**Student:** Suppose I measure a system at $t_1$ and at $t_2$, and add the joint probabilities over the first outcome. By the law of total probability I get the probability of the second outcome. How can quantum mechanics have any quarrel with that?

**Lecturer:** Your sum gives the probability of the second outcome in the experiment that contains both measurements. The question is whether it equals the probability in a different experiment, in which nothing is measured at $t_1$. We can compute both from four premises.

1. **State.** The Hilbert space has finite dimension. At time zero the system has a density operator $\rho$, positive semidefinite and of unit trace.
2. **Evolution.** Between measurements a state evolves as $\rho\to U(t)\rho U^\dagger(t)$, where $U(t)=e^{-iHt/\hbar}$ and $H$ is independent of time.
3. **Born rule.** Measurements are instantaneous and occur at times $0<t_1<\dots<t_n$. The $k$th is described by Hermitian projectors $\Pi_k(a)$, with $\Pi_k(a)\Pi_k(b)=\delta_{ab}\Pi_k(a)$ and $\sum_a\Pi_k(a)=\mathbb 1$. If the state just before it is $\rho'$, outcome $a$ has probability $\mathrm{Tr}[\Pi_k(a)\rho']$.
4. **Lüders rule.** After an outcome $a$ of nonzero probability, the state is $\Pi_k(a)\rho'\Pi_k(a)/\mathrm{Tr}[\Pi_k(a)\rho']$.

**Student:** Is the fourth a separate premise? It looks like the third over again.

**Lecturer:** It is separate. An apparatus that projected and then applied a unitary would have the same outcome probabilities but could leave a different state. The Born rule therefore does not fix the state that the next measurement meets.

### The probability of a record

**Student:** Then each measurement brings a new denominator, and the joint probability will be a tower of fractions.

**Lecturer:** The denominators cancel. Write $p_{1\dots k}(a_1,\dots,a_k)$ for the probability of a record, with subscripts listing the measurements that are performed. Let $\rho_k$ be the normalised state just after that record. Put $t_0=0$, $\rho_0=\rho$ and $U_k=U(t_k-t_{k-1})$. Premises 2 to 4 together say

$$
\Pi_k(a_k)\,U_k\,\rho_{k-1}\,U_k^\dagger\,\Pi_k(a_k)=p(a_k|a_1,\dots,a_{k-1})\,\rho_k .
$$

Multiply by $p_{1\dots k-1}$. On the right, the product rule for conditional probabilities produces $p_{1\dots k}$. The unnormalised operators $\tilde\rho_k=p_{1\dots k}\,\rho_k$ thus obey a linear recursion, starting from $\tilde\rho_0=\rho$:

$$
\tilde\rho_k=\Pi_k(a_k)\,U_k\,\tilde\rho_{k-1}\,U_k^\dagger\,\Pi_k(a_k),
\qquad p_{1\dots k}=\mathrm{Tr}\,\tilde\rho_k . \tag{1}
$$

**Student:** What if an outcome has probability zero? Then $\rho_k$ is undefined.

**Lecturer:** In that case the recursion gives a positive semidefinite operator of zero trace, which is the zero operator. All later $\tilde\rho$ vanish too, so (1) correctly assigns probability zero to every continuation of that record.

Now define the Heisenberg projectors

$$
P_k(a)=U^\dagger(t_k)\,\Pi_k(a)\,U(t_k).
$$

Unitary conjugation preserves Hermiticity, orthogonality and completeness. Since $U_k=U(t_k)U^\dagger(t_{k-1})$, the operators that accumulate to the left of $\rho$ in (1) regroup as

$$
\Pi_n(a_n)U_n\cdots\Pi_1(a_1)U_1=U(t_n)\,P_n(a_n)\cdots P_1(a_1).
$$

The adjoint stands to the right of $\rho$. Under the trace, cyclicity cancels $U(t_n)$ against $U^\dagger(t_n)$, and we have **Wigner's formula**:

$$
\boxed{p_{1\dots n}(a_1,\dots,a_n)=\mathrm{Tr}\big[P_n(a_n)\cdots P_1(a_1)\,\rho\,P_1(a_1)\cdots P_n(a_n)\big]} \tag{2}
$$

The earliest projector stands next to $\rho$ on each side. The operator in brackets has the form $C\rho C^\dagger$, so its trace is nonnegative.

### Summing over an outcome

**Student:** Those look like ordinary probabilities. What property are they supposed to lack?

**Lecturer:** Formula (2) gives one distribution for each choice of measurement times. Such a family is *Kolmogorov consistent* if summing over any outcome gives the distribution for the experiment with that measurement omitted. That is, the defect

$$
\Delta_k=\sum_{a_k}p_{1\dots n}-p_{1\dots k-1,\,k+1\dots n} \tag{3}
$$

must vanish for every $k$ and all values of the remaining outcomes.

Suppose each run carried values $X_1,\dots,X_n$ with one joint distribution, independent of which values we choose to read, and suppose a measurement just reported its $X_k$. Every experiment would then sample a marginal of that one distribution, and every $\Delta_k$ would vanish. A nonzero defect rules out this description.

**Student:** Try the last outcome, then. A defect there would mean that a later measurement changes statistics I have already recorded.

**Lecturer:** Collect everything before the $k$th measurement into

$$
\tau=P_{k-1}(a_{k-1})\cdots P_1(a_1)\,\rho\,P_1(a_1)\cdots P_{k-1}(a_{k-1}),
$$

with $\tau=\rho$ for $k=1$. For $k=n$, use cyclicity, then $P_n(a)^2=P_n(a)$, then completeness:

$$
\sum_a\mathrm{Tr}[P_n(a)\,\tau\,P_n(a)]=\sum_a\mathrm{Tr}[P_n(a)\,\tau]=\mathrm{Tr}\,\tau=p_{1\dots n-1}. \tag{4}
$$

So $\Delta_n=0$. Repeating this from the last outcome back to the first leaves $\mathrm{Tr}\,\rho=1$, which proves that (2) is normalised.

**Student:** Completeness holds for the earlier projectors too. Why can't I repeat the argument for any $k$?

**Lecturer:** Because the later projectors stand between the two copies of $P_k(a)$ when you take one around the trace. Collect them into

$$
E=A^\dagger A,\qquad A=P_n(a_n)\cdots P_{k+1}(a_{k+1}),
$$

and define

$$
D(a,b)=\mathrm{Tr}[E\,P_k(a)\,\tau\,P_k(b)].
$$

With the $k$th measurement performed, (2) gives

$$
\sum_{a_k}p_{1\dots n}=\sum_a D(a,a).
$$

With it omitted, (2) gives $\mathrm{Tr}[E\tau]$. Insert $\sum_aP_k(a)=\mathbb 1$ on each side of $\tau$, with independent summation indices:

$$
p_{1\dots k-1,\,k+1\dots n}=\mathrm{Tr}[E\tau]=\sum_{a,b}D(a,b).
$$

Since $E$, $\tau$ and the projectors are Hermitian, $D(b,a)=D(a,b)^*$. Subtracting, with the outcomes listed in any fixed order, we find

$$
\boxed{\Delta_k=-\sum_{a\ne b}D(a,b)=-2\,\mathrm{Re}\sum_{a<b}D(a,b)} \tag{5}
$$

These off-diagonal terms are the interference between different alternatives at $t_k$.

**Student:** But I throw the result away. How can a number I never look at matter?

**Lecturer:** Discarding the result means adding the branches of (1), which replaces $\tau$ by $\sum_aP_k(a)\tau P_k(a)$. That operator has lost the blocks $P_k(a)\tau P_k(b)$ with $a\ne b$. Omitting the measurement leaves those blocks in place, and (5) is their contribution to the later probability, with its sign reversed.

**Student:** You still haven't shown that the contribution can be nonzero.

**Lecturer:** First see when it vanishes. If $\tau$ commutes with every $P_k(a)$, orthogonality gives $P_k(a)\tau P_k(b)=0$ for $a\ne b$. If $E$ commutes with every $P_k(a)$, then $P_k(b)EP_k(a)=0$ for $a\ne b$, and cyclicity again makes $D(a,b)$ zero. Either condition suffices.

For two measurements there is a converse. Here $\tau=\rho$ and $E=P_2(a_2)$, so

$$
\Delta_1=\mathrm{Tr}\Big[\rho\Big(\sum_aP_1(a)\,E\,P_1(a)-E\Big)\Big].
$$

If this vanishes for every $\rho$, the Hermitian operator in parentheses has zero expectation in each of its eigenvectors, so it is zero. Multiply $E=\sum_aP_1(a)EP_1(a)$ by $P_1(b)$, once from the left and once from the right:

$$
P_1(b)\,E=P_1(b)\,E\,P_1(b)=E\,P_1(b).
$$

Thus two-time consistency for all initial states is equivalent to the commutation of every projector at $t_1$ with every projector at $t_2$. If one pair fails to commute, some state has a nonzero defect.

### A two-state doublet

**Student:** Then I'll measure the same observable twice. It commutes with itself.

**Lecturer:** Its Heisenberg projectors at different times need not commute. Take a two-state model of the ammonia inversion doublet. Orthonormal states $|L\rangle$ and $|R\rangle$ represent the nitrogen atom to the left and to the right of the plane of the hydrogen atoms. Label them $a=+1$ and $a=-1$, and use Pauli matrices in this basis. The model is

$$
H=-\frac{\hbar\omega}{2}\sigma_x,\qquad \Pi(a)=\frac{\mathbb 1+a\sigma_z}{2},\qquad \rho=|L\rangle\langle L| ,
$$

with $\omega>0$. The energy eigenstates $(|L\rangle\pm|R\rangle)/\sqrt2$ have energies $\mp\hbar\omega/2$, so the splitting is $\hbar\omega$. Because $\sigma_x^2=\mathbb 1$, the exponential series sums to

$$
U(t)=\mathbb 1\cos\frac{\omega t}{2}+i\sigma_x\sin\frac{\omega t}{2}. \tag{6}
$$

Using $[\sigma_z,\sigma_x]=2i\sigma_y$ and $\sigma_x\sigma_z\sigma_x=-\sigma_z$, we get

$$
P_k(a)=\tfrac12\big[\mathbb 1+a(\sigma_z\cos\omega t_k-\sigma_y\sin\omega t_k)\big]. \tag{7}
$$

In spin language, the state starts up along $z$ and precesses about $x$. Define the phases of the two intervals, $\theta_1=\omega t_1$ and $\theta_2=\omega(t_2-t_1)$. With $[\sigma_y,\sigma_z]=2i\sigma_x$, equation (7) gives

$$
[\rho,P_1(a)]=\frac{ia}{2}\,\sigma_x\sin\theta_1,\qquad
[P_1(a),P_2(b)]=\frac{iab}{2}\,\sigma_x\sin\theta_2 . \tag{8}
$$

**Student:** So for general times neither sufficient condition holds. What are the probabilities?

**Lecturer:** The state is pure and the projectors have rank one, so (1) reduces to a product of squared amplitudes:

$$
p_{12}(a_1,a_2)=|\langle a_2|U_2|a_1\rangle|^2\,|\langle a_1|U_1|L\rangle|^2 .
$$

By (6), over an interval of phase $\theta$ the amplitude to stay is $\cos(\theta/2)$ and the amplitude to change sides is $i\sin(\theta/2)$. Their squared moduli are $(1\pm\cos\theta)/2$. Hence

$$
p_{12}(a_1,a_2)=\tfrac14(1+a_1\cos\theta_1)(1+a_1a_2\cos\theta_2). \tag{9}
$$

Summing over $a_2$ removes the term linear in $a_2$ and leaves $(1+a_1\cos\theta_1)/2=p_1(a_1)$, as (4) requires. Summing over $a_1$ removes the terms linear in $a_1$, but the term containing $a_1^2=1$ survives:

$$
\sum_{a_1}p_{12}(a_1,L)=\tfrac12(1+\cos\theta_1\cos\theta_2). \tag{10}
$$

With no measurement at $t_1$ there is a single interval, of phase $\theta_1+\theta_2$:

$$
p_2(L)=\tfrac12\big[1+\cos(\theta_1+\theta_2)\big]. \tag{11}
$$

Subtract (11) from (10) and use the addition formula for the cosine:

$$
\boxed{\Delta_1(L)=\tfrac12\sin\omega t_1\,\sin\omega(t_2-t_1)} \tag{12}
$$

Both distributions are normalised, so $\Delta_1(R)=-\Delta_1(L)$. The two sines are those of the two commutators in (8).

**Student:** You got that without using (5). Does the interference term agree?

**Lecturer:** There are two routes from $L$ back to $L$. Staying twice has amplitude $\cos(\theta_1/2)\cos(\theta_2/2)$, and changing sides twice has amplitude $-\sin(\theta_1/2)\sin(\theta_2/2)$, the minus sign coming from $i^2$. Now $D(L,R)$ is the first amplitude times the conjugate of the second, which is $-\tfrac14\sin\theta_1\sin\theta_2$. Multiplying by $-2$, as (5) prescribes, reproduces (12).

The intermediate measurement raises the probability of $L$ when the sines have the same sign and lowers it when their signs are opposite. The magnitude of the defect is at most $1/2$. That bound is reached at $\theta_1=\theta_2=\pi/2$, where the two amplitudes cancel: $L$ has probability zero without the measurement and $1/2$ with it.

**Student:** One more objection. I can reproduce (9) with a classical coin that flips with probability $\sin^2(\theta/2)$ in each interval.

**Lecturer:** For that schedule of measurements you can. Your transition matrix is

$$
T(\theta)=\frac12\begin{pmatrix}1+\cos\theta&1-\cos\theta\\1-\cos\theta&1+\cos\theta\end{pmatrix}.
$$

If looking at the coin has no effect, it evolves by $T(\theta_2)T(\theta_1)$ whether or not you look at $t_1$. To reproduce (11), however, it needs the probabilities given by $T(\theta_1+\theta_2)$, and

$$
T(\theta_2)T(\theta_1)-T(\theta_1+\theta_2)=\frac{\sin\theta_1\sin\theta_2}{2}\begin{pmatrix}1&-1\\-1&1\end{pmatrix}.
$$

Whenever (12) is nonzero, your coin can match both experiments provided its dynamics depends on whether it is inspected. What (12) excludes is a single distribution of left–right histories that the measurements read without altering.

### Numbers for the ammonia model

**Student:** How large is the defect for a definite pair of times?

**Lecturer:** Give the model an assumed tunnelling frequency $f=\omega/2\pi$ of 24 GHz, and keep the instantaneous projective measurements of the premises. The splitting $hf$ is then 0.0993 meV, and the left–right oscillation has a period of 41.7 ps. Start in $|L\rangle$ and measure at 6 ps and 15 ps. The phases $\theta_1$ and $\theta_2$ are 0.905 rad and 1.357 rad, and equations (9) to (11) give these probabilities for the model:

| Record at $t_1$ | $L$ at $t_2$ | $R$ at $t_2$ | Row sum |
|---|---|---|---|
| $L$ | 0.490 | 0.319 | 0.809 |
| $R$ | 0.075 | 0.116 | 0.191 |
| Measured, result discarded | 0.565 | 0.435 | 1 |
| Not measured | 0.181 | 0.819 | 1 |

Summing over the last outcome gives 0.809 for $L$ at $t_1$, equal to the probability $\cos^2(\theta_1/2)$ in an experiment that stops there. Summing over the first outcome gives 0.565 for $L$ at $t_2$, whereas the experiment with no measurement at $t_1$ gives 0.181. The difference, 0.384, is the Kolmogorov defect (12).

The plot below shows the probabilities (10) and (11) of $L$ at $t_2$, together with their difference (12), over one period of $\theta_2$, with $\theta_1$ held at 0.905 rad. Without the first measurement the probability swings all the way between 0 and 1; with it, the oscillation is shifted in phase and its amplitude is reduced by the factor $\cos\theta_1$, here 0.618. The two experiments agree only where $\theta_2$ is a multiple of $\pi$, and the times in the table lie close to the largest defect for this $\theta_1$, which is 0.393 at $\theta_2=\pi/2$.

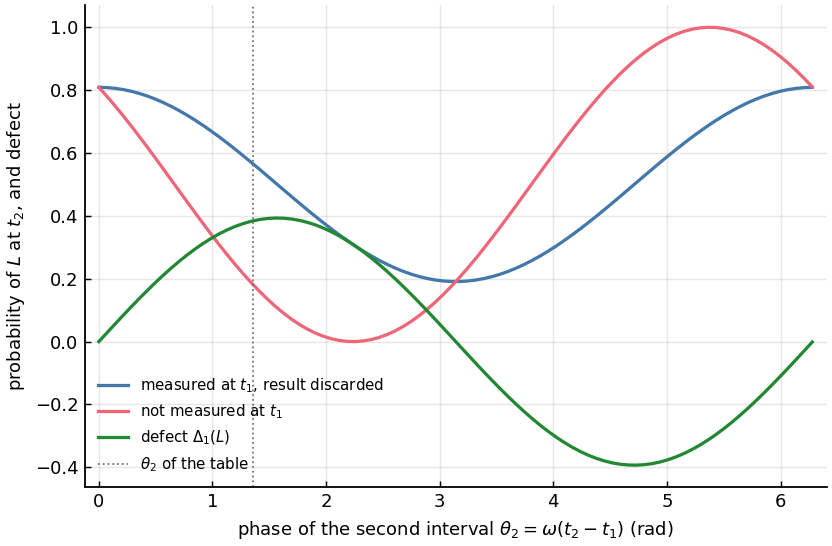

